# Why does a blocked disc cost twice its area in drain current?

**Question.** A single charge is trapped next to the channel of a silicon nanosheet transistor in strong inversion. I model it by saying that nothing conducts within a disc of radius $a$, while the rest of the sheet, of width $W$ and length $L$, conducts as before. I expected the current to fall by the blocked area fraction, $\pi a^2/(WL)$. I have also been given the formula $2\pi a^2/(WL)$. Which one follows from the model, and where does the factor come from?

---

**Answer.** The second one. For a small disc far from the edges, at fixed drain voltage,

$$\frac{I_0-I}{I_0}\simeq\frac{2\pi a^2}{WL}.$$

Counting area assumes that the potential stays as it was before the disc appeared. The potential rearranges, and this costs a second disc area. The proof below traps the exact current drop between two bounds that both tend to this formula.

## Premises and conventions

1. The channel is the rectangle $0<x<L$, $0<y<W$, with a uniform sheet conductance $\sigma$ that covers the whole thickness of the nanosheet. The drain voltage is low enough for $\sigma$ to be the same from source to drain.
2. Transport is local and ohmic. The sheet current density (current per width) is $\mathbf K=-\sigma\nabla\phi$, and in the steady state $\nabla\cdot\mathbf K=0$.
3. The contact at $x=0$ is at potential $V$ and the contact at $x=L$ is at $0$. No current crosses the sides $y=0$ and $y=W$.
4. The trapped charge removes all conduction inside a disc of radius $a$ and leaves $\sigma$ unchanged outside. Strong inversion enters through this premise: the mobile charge is taken to confine the disturbance to the disc. Hence $\mathbf K\cdot\mathbf n=0$ on the rim.

Let $\Omega$ be the rectangle without the disc, and $\mathbf n$ the normal pointing out of $\Omega$. The current is $I$ and the conductance is $G=I/V$. A subscript 0 marks the sheet without a disc:

$$\phi_0=V-Ex,\qquad E=\frac VL,\qquad \mathbf K_0=\sigma E\,\hat{\mathbf x},\qquad I_0=\sigma EW,\qquad G_0=\frac{\sigma W}{L}.$$

Three abbreviations will be used:

$$\delta=\frac{I_0-I}{I_0}=1-\frac{G}{G_0},\qquad X=\frac{2\pi a^2}{WL},\qquad s=\frac{a^2}{R^2}.$$

Here $R>a$ is the radius of an auxiliary circle around the disc, concentric with it and lying inside the sheet. Polar coordinates $(r,\theta)$ start at the disc centre, with $\theta$ measured from the $x$ direction. The undisturbed potential at the centre is $\phi_c$, so that $\phi_0=\phi_c-Er\cos\theta$.

## Step 1: conductance as dissipated power

Since $\nabla\cdot\mathbf K=0$, we have $\sigma|\nabla\phi|^2=-\mathbf K\cdot\nabla\phi=-\nabla\cdot(\phi\mathbf K)$. The divergence theorem gives

$$\sigma\int_\Omega|\nabla\phi|^2\,dA=-\oint\phi\,\mathbf K\cdot\mathbf n\,d\ell=VI=GV^2 .$$

The sides and the rim contribute nothing because $\mathbf K\cdot\mathbf n=0$ there. The contact at $x=L$ contributes nothing because $\phi=0$. At $x=0$ the outward normal is $-\hat{\mathbf x}$, which gives $+VI$.

## Step 2: two bounds on the conductance

**From a trial potential.** Let $\psi$ be any continuous, piecewise smooth function on $\Omega$ with the correct values $V$ and $0$ at the contacts. Write $\psi=\phi+(\psi-\phi)$ and expand the square:

$$\sigma\int_\Omega|\nabla\psi|^2dA=GV^2+\sigma\int_\Omega|\nabla(\psi-\phi)|^2dA-2\int_\Omega\mathbf K\cdot\nabla(\psi-\phi)\,dA .$$

The last integral equals $\oint(\psi-\phi)\,\mathbf K\cdot\mathbf n\,d\ell$. It vanishes, because $\psi=\phi$ on the contacts and $\mathbf K\cdot\mathbf n=0$ elsewhere on the boundary. Therefore

$$GV^2=\sigma\int_\Omega|\nabla\psi|^2dA-\sigma\int_\Omega|\nabla(\psi-\phi)|^2dA\;\le\;\sigma\int_\Omega|\nabla\psi|^2dA. \tag{A}$$

**From a trial current.** Let $\mathbf T$ be any piecewise smooth current density with these properties:

- it is free of divergence;
- its normal component is continuous across internal lines;
- it does not cross the sides or the rim;
- it carries the total current $I_0$ from contact to contact.

Let $\mathbf K'=-\sigma\nabla\phi'$ be the true solution in the sheet with the disc when the contact voltage is raised to $V'=I_0/G$, so that it carries $I_0$ too. Expanding as before,

$$\int_\Omega\frac{|\mathbf T|^2}{\sigma}dA=\frac{I_0^2}{G}+\int_\Omega\frac{|\mathbf T-\mathbf K'|^2}{\sigma}dA-2\int_\Omega\nabla\phi'\cdot(\mathbf T-\mathbf K')\,dA .$$

The last integral equals $\oint\phi'(\mathbf T-\mathbf K')\cdot\mathbf n\,d\ell$. It vanishes, because $\phi'$ is constant on each contact and both currents carry the same total. Therefore

$$\frac{I_0^2}{G}\le\int_\Omega\frac{|\mathbf T|^2}{\sigma}dA. \tag{B}$$

## Step 3: what counting area proves

Put the undisturbed potential $\psi=\phi_0$ into (A). Its gradient has magnitude $E$ everywhere, so

$$GV^2\le\sigma E^2(WL-\pi a^2).$$

Since $G_0V^2=\sigma E^2WL$, this says

$$\delta\ge\frac{\pi a^2}{WL}.$$

The area fraction is thus a lower bound on the current drop. A better trial potential raises the bound.

## Step 4: a sharper lower bound on the drop

Keep $\psi=\phi_0$ outside the auxiliary circle. Between the rim and the circle, take

$$\psi=\phi_c-\frac{E}{1+s}\left(r+\frac{a^2}{r}\right)\cos\theta .$$

This choice has three properties:

- Both $r\cos\theta$ and $\cos\theta/r$ solve Laplace's equation, so $\psi$ does.
- At $r=a$ the radial derivative is proportional to $1-a^2/r^2=0$.
- At $r=R$ the bracket is $R(1+s)$, so $\psi=\phi_c-ER\cos\theta=\phi_0$, and $\psi$ is continuous.

Let $u=\psi-\phi_c$. Because $u$ is harmonic in the ring and $\partial_ru=0$ on the rim, the divergence theorem leaves the outer circle:

$$\int_{\rm ring}|\nabla u|^2dA=\int_0^{2\pi}u\,\partial_ru\,R\,d\theta
=\frac{E^2}{(1+s)^2}\,R(1+s)\,(1-s)\,R\,\pi
=\pi R^2E^2\,\frac{1-s}{1+s}.$$

The rest of the sheet has area $WL-\pi R^2$ and field $E$. Inequality (A) becomes

$$GV^2\le\sigma E^2\left[WL-\pi R^2+\pi R^2\frac{1-s}{1+s}\right]
=\sigma E^2\left[WL-\frac{2\pi a^2}{1+s}\right],$$

where $R^2s=a^2$ was used. Division by $G_0V^2=\sigma E^2WL$ gives

$$\delta\ge\frac{X}{1+s}. \tag{C}$$

## Step 5: an upper bound on the drop

Now keep $\mathbf T=\mathbf K_0$ outside the circle. In the ring, take $\mathbf T=-\sigma\nabla\chi$ with

$$\chi=-\frac{E}{1-s}\left(r+\frac{a^2}{r}\right)\cos\theta .$$

This current is free of divergence and does not cross the rim. Its radial component at $r=R$ is

$$T_r=\frac{\sigma E}{1-s}(1-s)\cos\theta=\sigma E\cos\theta,$$

which matches that of $\mathbf K_0$. All conditions on a trial current hold. The integral over the ring is that of Step 4 with the prefactor $1/(1-s)^2$ in place of $1/(1+s)^2$:

$$\int_{\rm ring}\frac{|\mathbf T|^2}{\sigma}dA=\sigma\pi R^2E^2\,\frac{1+s}{1-s}.$$

Adding the outer region, (B) becomes

$$\frac{I_0^2}{G}\le\sigma E^2\left[WL+\frac{2\pi a^2}{1-s}\right].$$

Since $I_0^2/G_0=\sigma E^2WL$, it follows that $G_0/G\le1+X/(1-s)$, and hence

$$\delta=1-\frac{G}{G_0}\le\frac{X}{1-s+X}. \tag{D}$$

## Step 6: closing the gap

Together, (C) and (D) read

$$\boxed{\;\frac{1}{1+s}\;\le\;\frac{\delta}{2\pi a^2/(WL)}\;\le\;\frac{1}{1-s+X}\;}$$

Let $d$ be the distance from the disc centre to the nearest edge or contact. The largest circle that fits has $R=d$, so take $s=a^2/d^2$. Both $W$ and $L$ are at least $2d$, which gives $WL\ge4d^2$ and $X\le\pi s/2$. When $a/d\to0$, both $s$ and $X$ vanish, both ends of the box tend to 1, and

$$\frac{I_0-I}{I_0}\to\frac{2\pi a^2}{WL}.$$

So $a\ll d$ is the one smallness condition needed; it already implies $a\ll W$ and $a\ll L$. The box also limits the relative error of the formula:

$$\left|\frac{\delta}{X}-1\right|<\frac{s}{1-s}.$$

On the low side the deviation is at most $s/(1+s)$. On the high side it is at most $(s-X)/(1-s+X)$, which is less than $s/(1-s)$ because $X>0$.

## Where the second disc area comes from

**In terms of power.** Use the equality in (A) with $\psi=\phi_0$:

$$GV^2=\sigma E^2(WL-\pi a^2)-\sigma\int_\Omega|\nabla(\phi-\phi_0)|^2dA .$$

The first loss is the power that used to be dissipated inside the disc. The second belongs to the rearrangement of the potential. For a disc in an unbounded sheet with field $E$ far away, the solution is

$$\phi=\phi_c-E\left(r+\frac{a^2}{r}\right)\cos\theta .$$

The rearrangement is then the dipole term $-Ea^2\cos\theta/r$, whose gradient has magnitude $Ea^2/r^2$. Its contribution is

$$\sigma\int_a^\infty\frac{E^2a^4}{r^4}\,2\pi r\,dr=\sigma E^2\,\pi a^2 ,$$

exactly the power of one more disc area.

**In terms of the rim.** The field $\phi_0\mathbf K-\phi\mathbf K_0$ is free of divergence in $\Omega$, because $\nabla\phi_0\cdot\mathbf K$ and $\nabla\phi\cdot\mathbf K_0$ both equal $-\sigma\nabla\phi_0\cdot\nabla\phi$. Its total outward flux is therefore zero. The contact at $x=0$ contributes $V(I_0-I)$. The contact at $x=L$ and the sides contribute nothing. On the rim $\mathbf n=-\hat{\mathbf r}$, and the flux there is $\sigma E\oint\phi\cos\theta\,a\,d\theta$. Hence, without approximation,

$$I_0-I=-\frac{\sigma}{L}\int_0^{2\pi}\phi(a,\theta)\cos\theta\;a\,d\theta .$$

The undisturbed potential $\phi_c-Ea\cos\theta$ would give $\pi a^2\sigma E/L$, which is the area fraction of $I_0$. The potential of the unbounded sheet is $\phi_c-2Ea\cos\theta$ on the rim. The potential difference across the disc is thus twice the undisturbed one, and the loss doubles with it:

$$I_0-I=\frac{2\pi a^2\sigma E}{L}=\frac{2\pi a^2}{WL}\,I_0 .$$

This route borrows the rim potential of an unbounded sheet. The bounds of Step 6 prove that the result holds in the finite one when $a\ll d$.

## Several traps

Suppose there are $N$ such discs, each inside its own circle of radius $R$, with no two circles overlapping and all of them within the sheet. The trial fields of Steps 4 and 5 can be inserted in every circle at once, and the ring contributions add. The bounds become

$$\frac{NX}{1+s}\le\delta\le\frac{NX}{1-s+NX}.$$

Circles that do not overlap satisfy $N\pi R^2\le WL$, so $NX\le2s$. For $a\ll R$ the drops therefore add: $\delta\simeq2\pi Na^2/(WL)$.

## Numerical illustration

Take a silicon nanosheet with $W$ = 50 nm and $L$ = 20 nm that meets the premises above, and one blocked disc of radius $a$ = 1.5 nm at its centre. The contacts are then the nearest boundaries, at $d=L/2$ = 10 nm, and $s=a^2/d^2$ = 0.0225.

| Quantity | Value |
|---|---|
| Blocked area fraction, $\pi a^2/(WL)$ | 0.7069 % |
| Current drop, $2\pi a^2/(WL)$ | 1.414 % |
| Lower bound (C) on the exact drop | 1.383 % |
| Upper bound (D) on the exact drop | 1.426 % |

The formula gives a current drop of 1.41 %. The exact drop of the model lies between the two bounds, and the blocked area fraction lies below both.

How closely do the bounds hold the current drop to twice the blocked area fraction as the disc grows? The plot shows both bounds divided by that fraction against $a$, for a disc at the centre of the same sheet, with $W$ = 50 nm and $L$ = 20 nm. They close on 2 for small discs and separate for larger ones, but even the lower bound stays above the area fraction throughout the range shown.

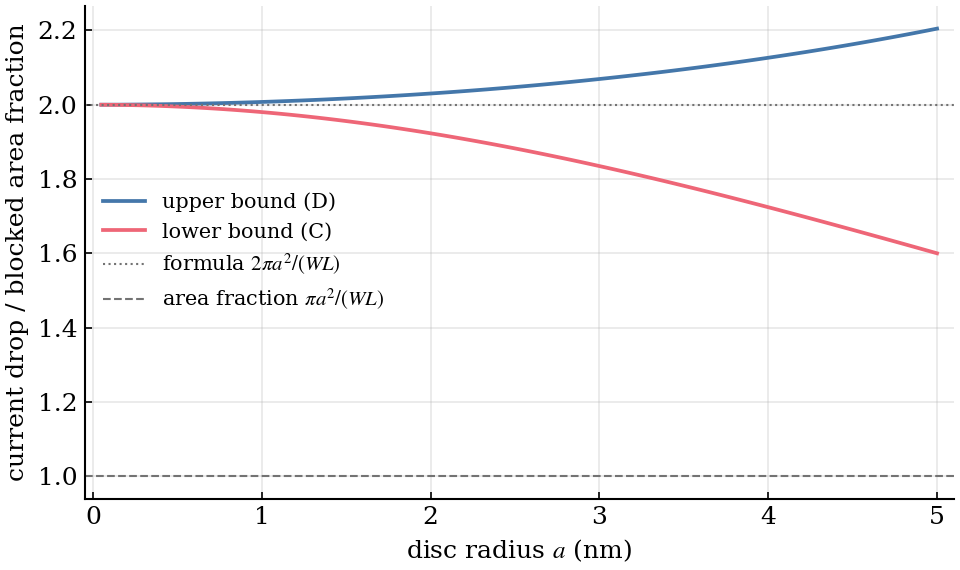

